# Response of $\chi_4/(\chi^2\xi^3)$ in the massive theory at $d=3$

**The question.** Take the simple cubic Ising model with unit lattice spacing, in infinite volume and zero field, above its critical temperature $T_c$. With the subscript $c$ marking a connected correlation, define

$$\chi=\sum_{\mathbf x}\langle s_0s_{\mathbf x}\rangle,\qquad \xi^2=\frac1{6\chi}\sum_{\mathbf x}x^2\langle s_0s_{\mathbf x}\rangle,\qquad \chi_4=\sum_{\mathbf x,\mathbf x',\mathbf x''}\langle s_0s_{\mathbf x}s_{\mathbf x'}s_{\mathbf x''}\rangle_c .$$

Write $R=-\chi_4/(\chi^2\xi^3)$, and $R^*$ for its limit at $T_c$. In which direction, and how far, does the ratio move if

1. the spin is given more components,
2. the correlation length is doubled,
3. one axis is made stiffer or softer,
4. $\xi$ is replaced by the length of exponential decay,
5. the perturbation series is summed by another rule?

## Comments on the result

**On the model.** We use an $N$-component field with weight $e^{-H}$,

$$H=\int d^3x\left[\tfrac12(\nabla\phi)^2+\tfrac12r_0\phi^2+\frac{u_0}{4!}(\phi^2)^2\right].$$

The cutoff is removed after its divergences have been absorbed in $r_0$, and $r_0$ is taken to be linear in temperature. The quantities $\chi$, $\chi_4$ and $\xi$ refer to one Cartesian component, with integrals in place of sums. Our premise is that the Ising value $R^*$ equals the limit $u_0\xi\to\infty$ of $R$ in this model at $N=1$. All values below belong to the continuum model at two loops.

**On "zero-momentum conditions".** Let $\Gamma^{(n)}$ be the bare one-particle-irreducible vertices. The mass $m$, the field factor $Z$ and the dimensionless coupling $u$ are defined by

$$Z\,\Gamma^{(2)}(p)=m^2+p^2+O(p^4),\qquad Z^2\,\Gamma^{(4)}(0)=mu .$$

The first condition gives $\chi=Z/m^2$ and $\xi=1/m$. Odd vertices vanish in the symmetric phase, so $\chi_4=-\chi^4\Gamma^{(4)}(0)=-Z^2u/m^7$. Both $Z$ and $m$ cancel in the ratio, and

$$R=u .$$

The renormalised coupling is thus the quantity asked for, whatever the normalisation of the spin.

**On the integrals.** Once $r_0$ is eliminated in favour of $m$, tadpoles drop out, and to this order each line is $G(x)=e^{-mx}/(4\pi x)$. The bubble is the Fourier transform of $G^2$:

$$B(p)=\frac{\arctan(p/2m)}{4\pi p},\qquad B_0=B(0)=\frac1{8\pi m}.$$

The diagram with one bubble nested in another follows by an integration by parts:

$$A=\int\frac{d^3q}{(2\pi)^3}\frac{B(q)}{(q^2+m^2)^2}=\frac1{8\pi^3m^2}\int_0^\infty\frac{dy}{(y^2+1)(y^2+4)}=\frac23B_0^2 .$$

The sunset diagram $S(p)$ is the Fourier transform of $G^3$. Its derivative with respect to $p^2$ at zero momentum is

$$S'(0)=-\frac16\int d^3x\,x^2G^3=-\frac2{27}B_0^2 .$$

**On the weights.** Put $w=u_0B_0$ and $\Gamma^{(2,1)}=\partial\chi^{-1}/\partial r_0$. The sunset enters $\Gamma^{(2)}$ as $-(N+2)u_0^2S(p)/18$. Through order $w^2$, Wick's theorem gives

$$Z^{-1}=1+\frac{N+2}{243}w^2,$$

$$\frac{\Gamma^{(4)}(0)}{u_0}=1-\frac{N+8}6w+\left[\frac{N^2+6N+20}{36}+\frac23\,\frac{5N+22}9\right]w^2,$$

$$\Gamma^{(2,1)}=1-\frac{N+2}6w+\left[\frac{(N+2)^2}{36}+\frac23\,\frac{N+2}6\right]w^2 .$$

In each bracket the first term is the chain of two bubbles and the second is the nested diagram.

**On "the one-loop term is unity".** Scale the couplings as

$$g=\frac{N+8}{48\pi}\,u,\qquad g_0=\frac{N+8}{6}\,w=\frac{N+8}{48\pi}\,u_0\xi .$$

The condition on $\Gamma^{(4)}$ becomes

$$g=g_0-g_0^2+c\,g_0^3,\qquad c=1+\frac{2(41N+190)}{27(N+8)^2},$$

with inverse $g_0=g+g^2+(2-c)g^3$. Define $\beta=m\,dg/dm$ at fixed $u_0$. Since $g_0\propto1/m$, the operator $m\,d/dm$ equals $-g_0\,d/dg_0$, and $\beta=-g_0+2g_0^2-3c\,g_0^3$. Substituting the inverse series gives

$$\beta=-g+g^2-ag^3+O(g^4),\qquad a=2(c-1)=\frac{4(41N+190)}{27(N+8)^2}.$$

**On the exponent functions.** Abbreviate $k=(N+2)/(N+8)$ and $\ell=(N+2)/(N+8)^2$. From $\ln Z=-4\ell g_0^2/27$,

$$\eta=m\frac{d\ln Z}{dm}=\frac{8(N+2)}{27(N+8)^2}\,g^2+O(g^3).$$

If $\chi^{-1}\propto(T-T_c)^\gamma$, then $\Gamma^{(2,1)}\propto(\chi^{-1})^{1-1/\gamma}$. We therefore define $1/\gamma=1-d\ln\Gamma^{(2,1)}/d\ln\chi^{-1}$ at any $g$. Using $k-k^2=6\ell$,

$$m\frac{d\ln\Gamma^{(2,1)}}{dm}=kg_0-(k^2+8\ell)g_0^2=kg-2\ell g^2 .$$

Division by $m\,d\ln\chi^{-1}/dm=2-\eta$ gives

$$\frac1\gamma=1-\frac{N+2}{2(N+8)}\,g+\frac{N+2}{(N+8)^2}\,g^2+O(g^3).$$

**On the missing zero.** A nontrivial zero of the cubic $\beta$ needs $1-g+ag^2=0$. For $N=1$ we have $a=308/729$, and the discriminant $1-4a$ is −0.690. No real root exists, so the cubic as it stands gives no $R^*$.

We adopt the Padé–Borel rule as a further premise. Dividing the $n$th coefficient of $-\beta/g$ by $n!$ gives $1-y+ay^2/2$, whose $[1/1]$ Padé approximant is $1-y/(1+ay/2)$. Setting $y=gt$ and integrating with weight $e^{-t}$ restores the factorials:

$$\beta=-g\,[1-F(g)],\qquad F(g)=\int_0^\infty\frac{gt\,e^{-t}\,dt}{1+agt/2}=\frac2a\left[1-se^sE_1(s)\right].$$

Here $s=2/(ag)$ and $E_1$ is the exponential integral. The function $F$ is increasing and concave, and it runs from $0$ to $2/a$. For $0<a<2$ the equation $F(g^*)=1$ therefore has a single positive root. Concavity gives $gF'<F$, so the slope $\omega=\beta'(g^*)=g^*F'(g^*)$ lies between $0$ and $1$.

**On the reference values.** For $N=1$ the root is $g^*=$ 1.55, with $\omega=$ 0.681. Hence $R^*=16\pi g^*/3=$ 26.0, and $\chi_4$ is negative. Evaluating $\eta$ and $1/\gamma$ as the quadratic polynomials above at $g^*$ gives $\eta=$ 0.0264 and $\gamma=$ 1.20. The exponent in $\xi\propto(T-T_c)^{-\nu}$ is then $\nu=\gamma/(2-\eta)=$ 0.610.

## Comments on the five changes

### 1. More spin components

**Reasoning.** In $R^*=48\pi g^*/(N+8)$ the explicit factor falls with $N$. The root $g^*$ depends on $N$ through $a$, which falls too:

$$\frac{d\ln a}{dN}=-\frac{41N+52}{(41N+190)(N+8)}<0 .$$

The product $aF$ is a function of $ag$, so $a\,\partial_aF=g\,\partial_gF-F$, which equals $\omega-1$ at the root. Differentiating $F=1$ then gives

$$\frac{d\ln g^*}{d\ln a}=\frac{1-\omega}{\omega}>0 .$$

Both effects lower $R^*$. Holding $\omega$ at its value for $N=1$ gives the estimate

$$\frac{R^*(N)}{R^*(1)}\approx\frac9{N+8}\left[\frac{a(N)}{a(1)}\right]^{(1-\omega)/\omega}.$$

**Calculation.** We solve $F=1$ afresh for each $N$.

| $N$ | $a$ | $g^*$ | $R^*$ | estimated change | calculated change |
|---|---|---|---|---|---|
| 1 | 0.422 | 1.55 | 26.0 | reference | reference |
| 2 | 0.403 | 1.52 | 22.9 | -12.0 % | -11.9 % |
| 3 | 0.383 | 1.49 | 20.4 | -21.8 % | -21.6 % |

In both cases the factor $1/(N+8)$ supplies the larger part of the fall. The remaining changes are made at $N=1$.

### 2. Twice the correlation length

**Reasoning.** At fixed $u_0$ the flow is $dg/d\ln\xi=g[1-F(g)]$. In the continuum model it starts from $g=0$ at $u_0\xi=0$, and its right side is positive below $g^*$. Thus $R$ rises with $\xi$ towards $R^*$. Since $g$ depends on the product $u_0\xi$, doubling $u_0$ at fixed $\xi$ has the same effect as doubling $\xi$, and $R^*$ is independent of $u_0$.

Linearising about $g^*$ gives $R^*-R\propto(u_0\xi)^{-\omega}$. A doubling multiplies the deficit by $2^{-\omega}=$ 0.624. In the limit of large $u_0\xi$, the doubling of $\xi$ is produced by multiplying $T-T_c$ by $2^{-1/\nu}=$ 0.321. From an assumed starting point $R/R^*=$ 0.9, the linear law predicts a rise in $R$ of 4.18 %.

The second $g$-derivative of $g^2/(1+agt/2)$ is $2/(1+agt/2)^3>0$, so the resummed $\beta$ is convex and lies above its tangent at $g^*$. Below $g^*$ this means $|\beta|<\omega(g^*-g)$. The full flow is slower than the linear one, and the rise must be smaller than predicted.

**Calculation.** The initial and final couplings obey

$$\int_{g_1}^{g_2}\frac{dg}{g[1-F(g)]}=\ln2 .$$

With $g_1=$ 1.40 the solution is $g_2=$ 1.45. The ratio goes from 23.4 to 24.3, a rise of 3.99 %.

### 3. One axis with a different stiffness

**Reasoning.** Multiply the term $(\partial_z\phi)^2$ in $H$ by $\kappa>0$, and keep the direction-averaged definition of $\xi$. Correlations are stretched along $z$, so that $\xi_z=\sqrt\kappa\,\xi_\perp$. The quotient $-\chi_4/\chi^2$ is a volume and scales as $\xi_\perp^2\xi_z$, whereas $\xi^2$ is the arithmetic mean of the three squared lengths. By the inequality of arithmetic and geometric means, $R^*$ falls for either sign of $\kappa-1$.

The logarithms of the three squared lengths have variance $2(\ln\kappa)^2/9$. To second order the arithmetic mean exceeds the geometric mean by the fraction $(\ln\kappa)^2/9$, which is half that variance. Raising to the power $3/2$ predicts

$$\frac{\Delta R^*}{R^*}\approx-\frac{(\ln\kappa)^2}6 .$$

**Calculation.** The substitutions $z=\sqrt\kappa\,z'$ and $\phi=\kappa^{-1/4}\phi'$ restore the isotropic model with bare coupling $u_0/\sqrt\kappa$. By change 2 it has the same fixed point. Each integration over a position contributes $\sqrt\kappa$; there are three in $\chi_4$ and two in $\chi^2$, and the field factors cancel. With $\xi^2=(2+\kappa)\xi_\perp^2/3$,

$$\frac{R^*(\kappa)}{R^*(1)}=\sqrt\kappa\left(\frac3{2+\kappa}\right)^{3/2}.$$

| assumed $\kappa$ | estimated change | calculated change |
|---|---|---|
| 0.5 | -8.0 % | -7.0 % |
| 2 | -8.0 % | -8.1 % |

If $\xi^3$ in the definition is replaced by $\xi_\perp^2\xi_z$, the critical ratio is independent of $\kappa$.

### 4. The decay length in place of the second moment

**Reasoning.** Define the decay length $1/M$ by $\Gamma^{(2)}(iM)=0$. Using it in place of $\xi$ multiplies $R$ by $(M/m)^3$. To order $u^2$,

$$Z\,\Gamma^{(2)}(p)=m^2+p^2-\frac{N+2}{18}\,m^2u^2\left[S(p)-S(0)-p^2S'(0)\right].$$

To the same order the bracket may be evaluated at $p=im$, where it equals $J/(16\pi^2)$ with

$$J=\int_0^\infty\frac{dy}y\,e^{-3y}\left(\frac{\sinh y}y-1-\frac{y^2}6\right).$$

Expressing $u^2$ through the two-loop $\eta$ gives

$$M^2=m^2(1-27\eta J),\qquad \frac{\Delta R}{R}=-\frac{81}2\,\eta J .$$

The integrand of $J$ is positive. The decay length therefore exceeds $\xi$, and the ratio falls. The first term in the parenthesis of the integrand is $y^4/120$, which gives $J\approx3!/(5!\,3^4)$ and a relative change of $-\eta/40$. At $g^*$ this predicts −0.066 %.

**Calculation.** Integrating all the terms,

$$J=\sum_{n=2}^\infty\frac1{2n(2n+1)\,9^n}=\frac{53}{54}-\ln\frac83 .$$

The change to order $g^{*2}$ is −0.070 %. Its magnitude is less than a hundredth of that caused by going from $N=1$ to $N=2$.

### 5. Another summation rule

**Reasoning.** Omit the Borel transform and take the $[1/1]$ Padé approximant of $-\beta/g$ itself. This replaces $F$ by $F_P=g/(1+ag)$, which has the same expansion through $g^2$. The original function can be written as

$$F=g\left\langle\frac1{1+ag\tau}\right\rangle,$$

where $\tau=t/2$ is averaged with weight $te^{-t}$ and has mean $1$ and variance $1/2$. The new rule replaces $\tau$ by its mean. The averaged function is convex in $\tau$, so Jensen's inequality gives $F_P<F$. The root moves up, and $R^*$ rises.

Expanding to second order in $\tau-1$ shows that $F$ drops by the fraction $\tfrac12[ag/(1+ag)]^2$. Dividing by the logarithmic slope $\omega$ predicts

$$\frac{\Delta R^*}{R^*}\approx\frac1{2\omega}\left(\frac{ag^*}{1+ag^*}\right)^2,$$

a rise of 11.5 %.

**Calculation.** The equation $F_P=1$ has the root $1/(1-a)=$ 1.73. It gives $R^*=$ 29.0, a rise of 11.7 %. The two-loop coefficients therefore do not fix $R^*$ without a summation rule.

The root $1/(1-a)$ also increases with $a$, so the sign found in change 1 holds under both rules. For the step from $N=1$ to $N=2$ the new rule gives -12.9 %, against -11.9 % before. The relative response to anisotropy in change 3 does not contain $g^*$ and is the same under both rules.

The number of components $N$ is varied continuously in the figure, which shows the two-loop $R^*$ of the isotropic model under both summation rules. Both curves fall with $N$, from 26.0 (Padé–Borel) and 29.0 (Padé) at $N=1$, and the Padé value stays the higher although the gap narrows. The estimate of change 1, with $\omega$ held at 0.681, runs just below the Padé–Borel curve.

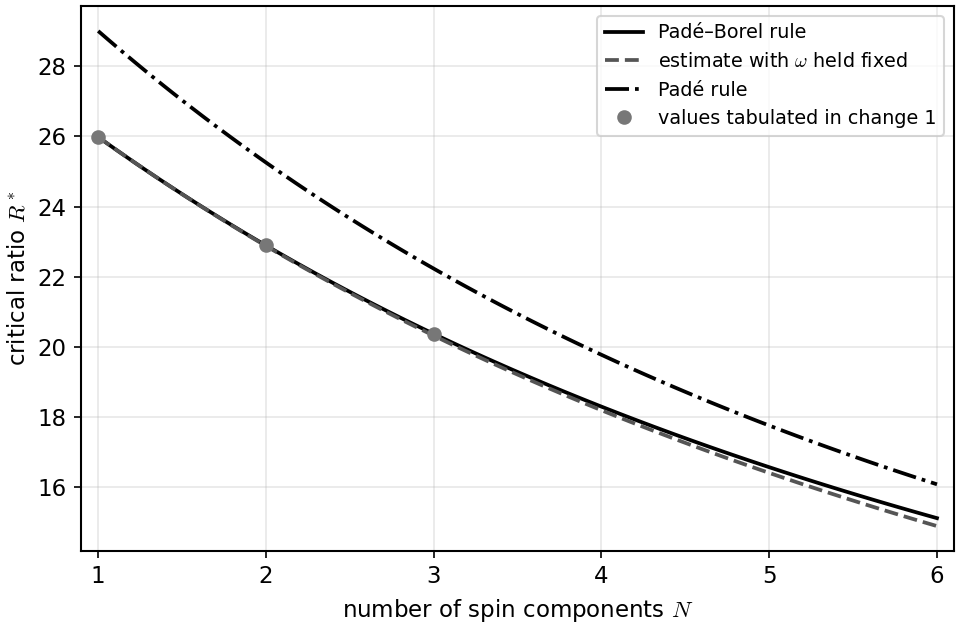

